# In-plane critical field of a clean Ising superconductor

A magnetic field in the plane of a two-dimensional superconductor acts on singlet pairs through the Zeeman energy, which separates the energies of the two paired electrons. In an Ising superconductor, spin–orbit coupling adds an effective field along the normal to the plane, with opposite signs in two valleys. A part of the singlet amplitude then connects states of equal energy at every applied field. We derive the critical field that follows, its square-root onset below the transition temperature and its divergence at zero temperature.

## Premises

1. **Bands.** The electrons move in a sheet of zero thickness at $z=0$. One band forms two valleys, centred at $\mathbf K$ and $-\mathbf K$ and exchanged by time reversal. The states at $\mathbf K+\mathbf k$ and $-\mathbf K-\mathbf k$ therefore have the same spin-independent energy $\xi_{\mathbf k}$, measured from the chemical potential. The density of states $N_0$ per unit area, per spin and per valley is constant. There is no disorder, so momentum is conserved.

2. **Spin–orbit coupling.** The sheet has the mirror plane $z=0$ and no centre of inversion. The reflection leaves in-plane momenta unchanged and reverses the Pauli matrices $\sigma_x$ and $\sigma_y$, so the spin–orbit term is proportional to $\sigma_z$. By time reversal it has opposite signs in the two valleys. We write it as $\pm\beta\sigma_z$ with a constant energy $\beta\ge 0$, the Ising field. The spin splitting at zero applied field is $2\beta$.

3. **Applied field.** A uniform field $B$ points along $x$. Its vector potential $(0,-Bz,0)$ vanishes on the sheet, so there is no orbital coupling. With a $g$ factor of 2 the Zeeman term is $h\sigma_x$, where $h=\mu_B B\ge 0$.

4. **Pairing.** The interaction is a momentum-independent attraction of strength $V>0$ in the spin-singlet channel between the two valleys, treated in mean-field theory. No other channel interacts. The attraction has a cutoff energy $\varepsilon_c$, imposed by keeping the Matsubara energies $\omega_n=(2n+1)\pi k_BT$ with $|\omega_n|<\varepsilon_c$.

5. **Energy scales.** We take the weak-coupling limit $k_BT,\ h,\ \beta\ll\varepsilon_c\ll\varepsilon_F$, where $\varepsilon_F$ is the distance from the chemical potential to the nearest band edge. Integrals over $\xi$ then extend over the whole real axis.

6. **Order parameter.** The order parameter is uniform in space. The critical field $h_c(T)=\mu_BB_c(T)$ is defined as the field at which the normal state becomes unstable against it. This field is the phase boundary under the premise that the transition is continuous and leads to the uniform state.

The transition temperature at $B=0$ is written $T_{c0}$, and $\gamma$ is Euler's constant.

## The mean-field Hamiltonian

Let $a_{\mathbf k\sigma}$ annihilate an electron of spin $\sigma$ at $\mathbf K+\mathbf k$, and $b_{\mathbf k\sigma}$ one at $-\mathbf K-\mathbf k$. With $a_{\mathbf k}$ and $b_{\mathbf k}$ denoting two-component spinors, premises 1 to 3 give

$$
H_0=\sum_{\mathbf k}\left(a_{\mathbf k}^\dagger M_+a_{\mathbf k}+b_{\mathbf k}^\dagger M_-b_{\mathbf k}\right),\qquad M_\pm=\xi_{\mathbf k}\pm\beta\sigma_z+h\sigma_x . \tag{1}
$$

Because $\sigma_x$ and $\sigma_z$ anticommute, $(\pm\beta\sigma_z+h\sigma_x)^2=\beta^2+h^2$. Both valleys thus have the same two bands,

$$
E_s=\xi_{\mathbf k}+s\rho,\qquad s=\pm1,\qquad \rho=\sqrt{h^2+\beta^2}, \tag{2}
$$

although their spin axes, $(h,0,\beta)/\rho$ and $(h,0,-\beta)/\rho$, differ.

For a sheet of area $\mathcal A$, the interaction of premise 4 is

$$
H_{\rm int}=-\frac{V}{\mathcal A}P^\dagger P,\qquad P=\sum_{\mathbf k}\left(b_{\mathbf k\downarrow}a_{\mathbf k\uparrow}-b_{\mathbf k\uparrow}a_{\mathbf k\downarrow}\right),
$$

where $P$ removes a singlet pair of zero total momentum. Define the order parameter $\Delta=(V/\mathcal A)\langle P\rangle$ and make it real by a choice of the global phase. Mean-field theory drops the term quadratic in $P-\langle P\rangle$, which leaves

$$
H=H_0-\Delta\,(P+P^\dagger)+\frac{\mathcal A\Delta^2}{V}. \tag{3}
$$

To write this as a single quadratic form, introduce the Nambu spinor

$$
\Psi_{\mathbf k}=\left(a_{\mathbf k\uparrow},\ a_{\mathbf k\downarrow},\ b^\dagger_{\mathbf k\downarrow},\ -b^\dagger_{\mathbf k\uparrow}\right)^{\mathsf T}.
$$

Each fermion mode occurs in it once, so there is no double counting. In terms of its components, $P=\sum_{\mathbf k}(\Psi_3^\dagger\Psi_1+\Psi_4^\dagger\Psi_2)$, and the pairing term is proportional to the unit matrix in spin space.

The second valley must be rewritten in terms of $\Psi_3$ and $\Psi_4$. Anticommuting $b^\dagger$ past $b$ replaces $M_-$ by $-M_-^{\mathsf T}$ and adds the constant $\operatorname{tr}M_-$. The components $(\Psi_3,\Psi_4)$ are obtained from $(b^\dagger_\uparrow,b^\dagger_\downarrow)$ by the unitary matrix $i\sigma_y$. Since $\sigma_y\sigma_j^{\mathsf T}\sigma_y=-\sigma_j$ for each Pauli matrix, the block for this valley is

$$
-\sigma_yM_-^{\mathsf T}\sigma_y=-\left(\xi_{\mathbf k}+\beta\sigma_z-h\sigma_x\right).
$$

Up to a constant independent of $\Delta$, Eq. (3) becomes $H=\sum_{\mathbf k}\Psi_{\mathbf k}^\dagger\mathcal H_{\mathbf k}\Psi_{\mathbf k}+\mathcal A\Delta^2/V$, with the Bogoliubov–de Gennes matrix

$$
\mathcal H_{\mathbf k}=\begin{pmatrix}\xi_{\mathbf k}+\mathbf u_1\cdot\boldsymbol\sigma&-\Delta\\-\Delta&-\xi_{\mathbf k}-\mathbf u_2\cdot\boldsymbol\sigma\end{pmatrix},\qquad \mathbf u_1=(h,0,\beta),\quad \mathbf u_2=(-h,0,\beta). \tag{4}
$$

The Ising field, which respects time reversal, enters $\mathbf u_1$ and $\mathbf u_2$ with the same sign. The Zeeman field, which breaks it, enters with opposite signs. Both vectors have length $\rho$.

## Expansion of the grand potential

Each eigenvalue $E$ of $\mathcal H_{\mathbf k}$ contributes to the grand potential the free-fermion term

$$
-k_BT\ln\left(1+e^{-E/k_BT}\right)=\frac E2-k_BT\ln\left(2\cosh\frac{E}{2k_BT}\right).
$$

The terms $E/2$ add up to half the trace of $\mathcal H_{\mathbf k}$, which is zero. For the remainder we use the product formula

$$
\cosh\frac{E}{2k_BT}=\prod_{n\ge0}\left(1+\frac{E^2}{\omega_n^2}\right)=\prod_{n\ge0}\frac{(i\omega_n-E)(-i\omega_n-E)}{\omega_n^2}.
$$

The product of $i\omega_n-E$ over the four eigenvalues is a determinant. The grand potential per unit area, measured from that of the normal state in the same field, is therefore

$$
\delta\Omega=\frac{\Delta^2}{V}-k_BT\sum_{n}N_0\int d\xi\,\ln\frac{\det\left[i\omega_n-\mathcal H(\Delta)\right]}{\det\left[i\omega_n-\mathcal H(0)\right]}, \tag{5}
$$

where $n$ runs over positive and negative Matsubara energies inside the cutoff, and $\mathcal A^{-1}\sum_{\mathbf k}$ has been replaced by $N_0\int d\xi$.

Introduce the inverses of the two diagonal blocks of $i\omega-\mathcal H$,

$$
G_1=\left(i\omega-\xi-\mathbf u_1\cdot\boldsymbol\sigma\right)^{-1},\qquad G_2=\left(i\omega+\xi+\mathbf u_2\cdot\boldsymbol\sigma\right)^{-1}.
$$

By the formula for the determinant of a block matrix, the ratio of determinants in Eq. (5) equals $\det(1-\Delta^2G_2G_1)$. Its logarithm is $-\Delta^2\operatorname{tr}(G_1G_2)+O(\Delta^4)$. Hence

$$
\delta\Omega=\alpha\,\Delta^2+O(\Delta^4),\qquad \alpha=\frac1V-\Pi, \tag{6}
$$

with the pair susceptibility

$$
\Pi=-N_0k_BT\sum_n\int d\xi\,\operatorname{tr}\left(G_1G_2\right). \tag{7}
$$

The normal state is locally stable for $\alpha>0$ and unstable for $\alpha<0$. By premise 6 the critical field is the solution of $\alpha=0$.

## The pair susceptibility

### Spin trace

The projectors on the eigenstates of $\mathbf u_j\cdot\boldsymbol\sigma$, for $j=1,2$, are $Q_j^s=\tfrac12(1+s\,\mathbf u_j\cdot\boldsymbol\sigma/\rho)$. They give

$$
G_1=\sum_s\frac{Q_1^s}{i\omega-\xi-s\rho},\qquad G_2=\sum_{s'}\frac{Q_2^{s'}}{i\omega+\xi+s'\rho},
$$

so that

$$
-\operatorname{tr}(G_1G_2)=\sum_{s,s'}\frac{w_{ss'}}{(\xi+s\rho-i\omega)(\xi+s'\rho+i\omega)},\qquad w_{ss'}=\operatorname{tr}\left(Q_1^sQ_2^{s'}\right). \tag{8}
$$

Each term describes a pair with one electron in band $s$ of the first valley and the other in band $s'$ of the second. From $\operatorname{tr}\sigma_i=0$ and $\operatorname{tr}(\sigma_i\sigma_j)=2\delta_{ij}$ we find $w_{ss'}=\tfrac12(1+ss'\,\mathbf u_1\cdot\mathbf u_2/\rho^2)$. With $\mathbf u_1\cdot\mathbf u_2=\beta^2-h^2$, the weights are

$$
w_{++}=w_{--}=\frac{\beta^2}{\rho^2},\qquad w_{+-}=w_{-+}=\frac{h^2}{\rho^2}. \tag{9}
$$

A fraction $\beta^2/\rho^2$ of the total weight belongs to intraband pairs, whose two electrons have equal energies by Eq. (2). The remaining fraction $h^2/\rho^2$ belongs to interband pairs, whose energies differ by $2\rho$. At $h=0$ all the weight is intraband, and at $\beta=0$ all of it is interband.

### Energy integral

For $\omega>0$, each term of Eq. (8) has one pole in the upper half of the complex $\xi$ plane, at $\xi=i\omega-s\rho$, and falls off as $\xi^{-2}$. Closing the contour there gives

$$
\int_{-\infty}^{\infty}\frac{d\xi}{(\xi+s\rho-i\omega)(\xi+s'\rho+i\omega)}=\frac{2\pi i}{2i\omega+(s'-s)\rho}=\frac{\pi}{\omega+i(s-s')\rho/2}. \tag{10}
$$

The two intraband terms each give $\pi/\omega$: the common shift $s\rho$ drops out of the integral. The two interband terms give $\pi/(\omega\pm i\rho)$, whose sum is $2\pi\omega/(\omega^2+\rho^2)$. Adding them with the weights (9), we obtain $-\int d\xi\operatorname{tr}(G_1G_2)=2\pi\mathcal K(\omega)$, where

$$
\mathcal K(\omega)=\frac{\beta^2}{\rho^2}\,\frac1\omega+\frac{h^2}{\rho^2}\,\frac{\omega}{\omega^2+\rho^2}=\frac1\omega-\frac{h^2}{\omega\,(\omega^2+\rho^2)}. \tag{11}
$$

The second form follows on writing $\beta^2=\rho^2-h^2$. Reversing the sign of $\omega$ turns Eq. (8) into its complex conjugate, and $\mathcal K$ is real, so negative Matsubara energies contribute as much as positive ones. Equation (7) becomes

$$
\Pi=2N_0\cdot2\pi k_BT\sum_{0<\omega_n<\varepsilon_c}\mathcal K(\omega_n). \tag{12}
$$

## The equation for the critical field

### Eliminating the coupling constant

The sums are done with the digamma function $\psi$, through the series

$$
\psi(z+v)-\psi(z)=\sum_{n=0}^\infty\left(\frac1{n+z}-\frac1{n+z+v}\right), \tag{13}
$$

the value $\psi(\tfrac12)=-\ln(4e^\gamma)$, and the expansion $\psi(\tfrac12+z)=\ln z+1/(24z^2)+O(z^{-4})$, valid for large $|z|$ away from the negative real axis.

The first term of $\mathcal K$ is summed over $n_c\simeq\varepsilon_c/(2\pi k_BT)\gg1$ Matsubara energies:

$$
2\pi k_BT\sum_{0<\omega_n<\varepsilon_c}\frac1{\omega_n}=\sum_{n=0}^{n_c-1}\frac1{n+\frac12}=\psi(n_c+\tfrac12)-\psi(\tfrac12)\simeq\ln\frac{2e^\gamma\varepsilon_c}{\pi k_BT}. \tag{14}
$$

At $h=0$ this is the whole sum in Eq. (12), and the condition $\alpha=0$ reads

$$
\frac1{2N_0V}=\ln\frac{2e^\gamma\varepsilon_c}{\pi k_BT_{c0}}. \tag{15}
$$

The Ising field does not appear, so it leaves $T_{c0}$ unchanged.

The second term of $\mathcal K$ falls off as $h^2/\omega^3$. Extending its sum to infinity adds a contribution of order $h^2/\varepsilon_c^2$, which vanishes in the limit of premise 5. Inserting Eqs. (12), (14) and (15) in Eq. (6), we find that $V$ and $\varepsilon_c$ are both replaced by $T_{c0}$:

$$
\frac{\alpha}{2N_0}=-\ln\frac{T_{c0}}{T}+2\pi k_BT\sum_{n=0}^\infty\frac{h^2}{\omega_n\left(\omega_n^2+\beta^2+h^2\right)}. \tag{16}
$$

### Summation

Put $x=\rho/(2\pi k_BT)$ and use $\omega_n=2\pi k_BT\,(n+\tfrac12)$. The last term of Eq. (16) is then $(h^2/\rho^2)D(x)$, with

$$
D(x)=\sum_{n=0}^\infty\frac{x^2}{(n+\frac12)\left[(n+\frac12)^2+x^2\right]}=\sum_{n=0}^\infty\left[\frac1{n+\frac12}-\operatorname{Re}\frac1{n+\frac12+ix}\right]. \tag{17}
$$

By Eq. (13), $D(x)=\operatorname{Re}\psi(\tfrac12+ix)-\psi(\tfrac12)$. Setting $\alpha=0$ gives the equation obeyed by $h=h_c(T)$:

$$
\boxed{\;\ln\frac{T_{c0}}{T}=\frac{h^2}{h^2+\beta^2}\,\operatorname{Re}\left[\psi\!\left(\frac12+\frac{i\sqrt{h^2+\beta^2}}{2\pi k_BT}\right)-\psi\!\left(\frac12\right)\right]\;} \tag{18}
$$

The prefactor is the weight of the interband pairs, and the bracket measures the susceptibility that these pairs lose through their energy mismatch $2\rho$.

Two limits of $D$ will be needed. For small $x$, the series (17) and $\sum_{n\ge0}(n+\tfrac12)^{-3}=7\zeta(3)$, with $\zeta$ the Riemann zeta function, give

$$
D(x)=7\zeta(3)\,x^2+O(x^4). \tag{19}
$$

For large $x$, the expansion of $\psi$ at $z=ix$ gives

$$
D(x)=\ln\left(4e^\gamma x\right)-r(x),\qquad r(x)=\frac1{24x^2}+O(x^{-4}). \tag{20}
$$

### Existence and uniqueness of the solution

At fixed $T$ and $\beta$, every term of the sum in Eq. (16) vanishes at $h=0$ and increases strictly with $h$. By Eq. (20) the sum grows without bound as $h\to\infty$. For each $T<T_{c0}$, Eq. (18) therefore has one positive root and no other. The normal state is unstable for $h<h_c$ and locally stable for $h>h_c$. For $T>T_{c0}$, $\alpha$ is positive at every field.

At fixed $T$ and $h>0$, every term of the same sum decreases as $\beta$ grows. A larger field is then needed to bring $\alpha$ to zero, so $h_c$ increases with $\beta$ at every temperature below $T_{c0}$.

## Limiting forms

It is convenient to introduce the energy

$$
\Delta_0=\pi e^{-\gamma}k_BT_{c0},
$$

which is the weak-coupling BCS gap at $T=0$ and $h=\beta=0$. In terms of it, Eq. (20) reads

$$
D(x)=\ln\frac{2e^\gamma\rho}{\pi k_BT}-r(x)=\ln\frac{T_{c0}}T+\ln\frac{2\rho}{\Delta_0}-r(x). \tag{21}
$$

### No spin–orbit coupling

For $\beta=0$ the prefactor in Eq. (18) is 1 and $\rho=h$. As $T\to0$, Eq. (21) shows that $\ln(T_{c0}/T)$ cancels between the two sides. What remains is $\ln(2h/\Delta_0)=0$, so the instability field tends to the finite value $\Delta_0/2$.

A second scale for $\beta=0$ and $T=0$ comes from comparing energies. The uniform BCS state is unpolarized for $h<\Delta_0$ and lies below the zero-field normal state by the condensation energy $N_0\Delta_0^2$ per unit area, counting both valleys. The normal state lowers its energy by $2N_0h^2$ through Pauli paramagnetism. The two energies are equal at the Clogston–Chandrasekhar, or Pauli, field

$$
\mu_BB_P=\frac{\Delta_0}{\sqrt2}. \tag{22}
$$

This exceeds $\Delta_0/2$, so for $\beta=0$ and $T=0$ the transition between the uniform states is of first order and occurs above the instability field. We use $B_P$ as the reference scale for a superconductor without spin–orbit coupling.

### Near the zero-field transition

As $T\to T_{c0}$, the left side of Eq. (18) vanishes, and so does $h_c$. When $h^2\ll\beta^2+(\pi k_BT)^2$, we may drop $h^2$ from each denominator in Eq. (16), with a relative error in each term of at most $h^2/[\beta^2+(\pi k_BT)^2]$. The condition $\alpha=0$ then gives

$$
h_c^2\simeq\frac{\beta^2\,\ln(T_{c0}/T)}{D\!\left(\beta/2\pi k_BT\right)}. \tag{23}
$$

For $\beta\ll k_BT_{c0}$, Eq. (19) applies and $\beta$ cancels. With $\ln(T_{c0}/T)\simeq1-T/T_{c0}$,

$$
h_c\simeq\frac{2\pi k_BT_{c0}}{\sqrt{7\zeta(3)}}\,\sqrt{1-\frac T{T_{c0}}}. \tag{24}
$$

For $\beta\gg k_BT_{c0}$, Eq. (20) applies instead:

$$
h_c^2\simeq\beta^2\,\frac{\ln(T_{c0}/T)}{\ln\left[2e^\gamma\beta/(\pi k_BT)\right]},\qquad h_c\ll\beta. \tag{25}
$$

To leading order in $1-T/T_{c0}$, this is

$$
h_c\simeq\frac{\beta}{\sqrt{\ln(2\beta/\Delta_0)}}\,\sqrt{1-\frac T{T_{c0}}}. \tag{26}
$$

The onset is a square root in both cases. Its scale is set by $k_BT_{c0}$ in Eq. (24) and, up to a logarithm, by $\beta$ in Eq. (26).

### Strong Ising field at all temperatures

Inserting Eq. (21) in Eq. (16) and using $1-h^2/\rho^2=\beta^2/\rho^2$, we obtain

$$
\frac{\alpha}{2N_0}=-\frac{\beta^2}{\rho^2}\ln\frac{T_{c0}}T+\frac{h^2}{\rho^2}\left[\ln\frac{2\rho}{\Delta_0}-r(x)\right]. \tag{27}
$$

If $\beta\gg k_BT_{c0}$, then $x\gg1$ for all $T\le T_{c0}$ and all $h$. The remainder $r\simeq(\pi k_BT)^2/(6\rho^2)$ is then small compared with $\ln(2\rho/\Delta_0)$. Dropping it, we find along the whole critical line

$$
h^2\ln\frac{2\sqrt{h^2+\beta^2}}{\Delta_0}=\beta^2\ln\frac{T_{c0}}T. \tag{28}
$$

For $h\ll\beta$ and $T\to T_{c0}$ this returns Eq. (26). Equation (28) can be solved for the temperature, which gives the transition temperature in a field:

$$
T_c(h)=T_{c0}\left(\frac{\Delta_0}{2\sqrt{h^2+\beta^2}}\right)^{h^2/\beta^2}. \tag{29}
$$

The base is smaller than 1 and decreases with $h$, while the exponent increases. Thus $T_c(h)$ falls monotonically and stays positive at every finite field.

### Divergence at zero temperature

The divergence of $h_c$ follows from Eq. (27) for any $\beta>0$. Fix $h$ and let $T\to0$. The second term tends to a constant, because the mismatch $2\rho$ cuts off the logarithm of the interband pairs. The first term tends to $-\infty$, because the intraband pairs keep the logarithm of Eq. (14) with the nonzero weight $\beta^2/\rho^2$. At sufficiently low temperature $\alpha$ is therefore negative, which means $h_c(T)>h$. Since $h$ was arbitrary,

$$
h_c(T)\to\infty\qquad\text{as}\qquad T\to0.
$$

To find the rate, take $h\gg\beta$ in Eq. (28) and set $y=(2h/\Delta_0)^2$. The equation becomes $y\ln y=Z$, with $Z=(8\beta^2/\Delta_0^2)\ln(T_{c0}/T)$. Its solution is $y=Z/W(Z)$, where the Lambert function is defined by $We^W=Z$. Hence

$$
h_c\simeq\beta\,\sqrt{\frac{2\ln(T_{c0}/T)}{W(Z)}}. \tag{30}
$$

Because $W(Z)/\ln Z\to1$ at large $Z$, the field diverges more slowly than $\sqrt{\ln(T_{c0}/T)}$. The order of limits is that of premise 5: the cutoff is taken large first. For a given cutoff, Eqs. (18) and (30) describe the part of the critical line on which $\rho\ll\varepsilon_c$.

## Numerical illustration

Consider a model of a NbSe$_2$-type monolayer that obeys premises 1 to 6, with an assumed transition temperature $T_{c0}$ = 3 K and an assumed Ising field $\beta$ = 40 meV. The numbers below are properties of this model, not measured properties of the material.

The gap scale is $\Delta_0$ = 0.456 meV, and Eq. (22) gives $B_P$ = 5.57 T. The Ising field corresponds to $\beta/\mu_B$ = 691 T. The smallest value of $x$ on the critical line is $\beta/(2\pi k_BT_{c0})$ = 24.6, so the strong-coupling forms of the spin–orbit problem, Eqs. (25) to (29), apply, with $\ln(2\beta/\Delta_0)$ = 5.17.

By Eq. (26), the coefficient of $\sqrt{1-T/T_{c0}}$ in $B_c$ is 304 T. Without spin–orbit coupling, Eq. (24) would give 9.67 T. The Ising field thus raises the critical field near $T_{c0}$ by a factor of 31.4.

The table lists the numerical root of Eq. (18) together with the approximation (25).

| $T/T_{c0}$ | $h_c/\beta$ | $B_c$ from Eq. (18) (T) | $B_c$ from Eq. (25) (T) | $B_c/B_P$ |
|---|---|---|---|---|
| 0.99 | 0.0441 | 30.5 | 30.4 | 5.47 |
| 0.9 | 0.143 | 98.6 | 97.7 | 17.7 |
| 0.5 | 0.364 | 252 | 238 | 45.2 |
| 0.1 | 0.656 | 454 | 384 | 81.4 |

Equation (25), derived for $h_c\ll\beta$, lies below the root by 0.088% in the first row and by 15% in the last. Equation (28), which places no restriction on $h/\beta$, reproduces all four roots with a relative deviation of at most 6.5 × 10⁻⁶.

Solving Eq. (18) at each temperature gives the critical line, plotted here with the approximations (25) and (26) for $T_{c0}$ = 3 K and $\beta$ = 40 meV. The three curves share the square-root onset and exceed the Pauli field $B_P$ = 5.57 T except very close to $T_{c0}$. On cooling, both approximations fall below the root, which turns upward toward its slow divergence at $T=0$.

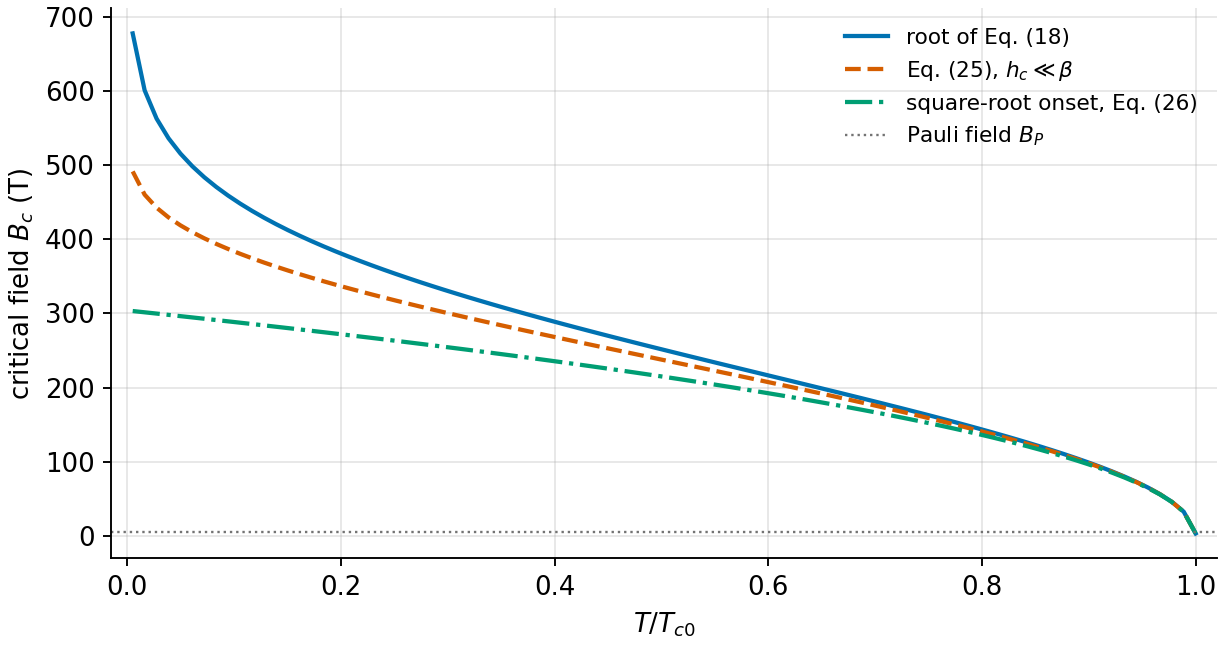

According to Eq. (29), a field of 10 T, which exceeds $B_P$, lowers the transition temperature of the model by 0.0032 K. The critical field reaches $\beta/\mu_B$ when the temperature has fallen to $T_{c0}\,\Delta_0/(2\sqrt2\,\beta)$ = 0.012 K.